# Prediction: a heavier electron brings the triangles down

Many expect an insulator's gap, in electronvolts, to tell how strong a magnetic field it can bear before its response stops being quadratic. In panel (b), the two lattices seem to agree. Both are model calculations for a planar square lattice with one spinless, noninteracting electron per cell, in a potential $-v_0(\cos Gx+\cos Gy)$ with $G=2\pi/a$ and $a=10$ Å. They differ only in depth: $v_0=2.0$ eV for the circles and 0.64 eV for the triangles. Compare the two markers on the dotted line.

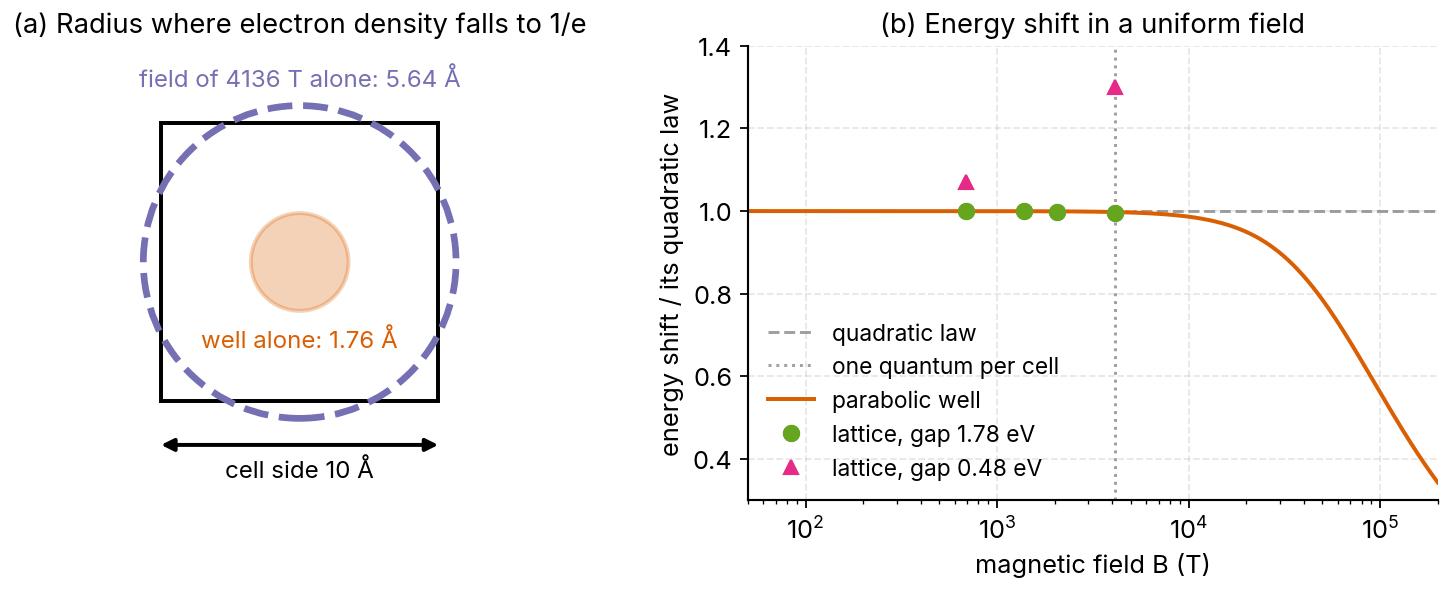

## The change

Keep the shallow lattice of the triangles, but make the electron 3.125 times heavier. This is the mass $m$ in the Hamiltonian, not a band's effective mass:

$$H=\frac{(\mathbf p+e\mathbf A)^2}{2m}+V .$$

**I predict that each triangle will drop onto the circle at the same field.** The gap, meanwhile, will grow only from 0.48 to 0.57 eV.

The reason is a scaling that is exact in this model. Multiply $H$ by $\mu=m/m_e$, where $m_e$ is the ordinary electron mass. The kinetic term becomes that of an ordinary electron, and the depth becomes $\mu v_0 = 3.125\times0.64 = 2.0$ eV, the lattice of the circles. All energies of the heavy electron are therefore those of the circles' lattice divided by 3.125, including the gap: $1.78/3.125=0.57$ eV. The vertical axis shows a shift divided by its own quadratic law, so there the factor cancels.

The dotted line will stay where it is, since the flux quantum $h/e$ contains no mass. So will the dashed circle in panel (a), whose radius is $\sqrt{2\hbar/eB}$. The orange disc, drawn for the deeper lattice, will now fit the heavy electron in the shallow one as well.

## What replaces the gap

The mass acts mainly through the other energy in the problem, the free-electron Landau spacing $\hbar eB/m$. On the dotted line it falls from 0.48 to 0.15 eV. The gap was equal to this spacing; it becomes 3.7 times as large, the same ratio as for the circles. At a given flux per cell, it is this ratio that tells the lattices of this family apart, and the gap alone does not.

An intermediate mass makes the point more sharply. At $\mu=1.5625$ the scaled depth is 1.0 eV, for which an ordinary electron has a gap of 0.88 eV and a shift about 2% above the quadratic law at one quantum per cell. The right-hand triangle should thus stop about 2% above the dashed line, with a gap of $0.88/1.5625=0.56$ eV. Most of the excess you read off the figure will have gone, for a change in gap of less than a tenth of an electronvolt.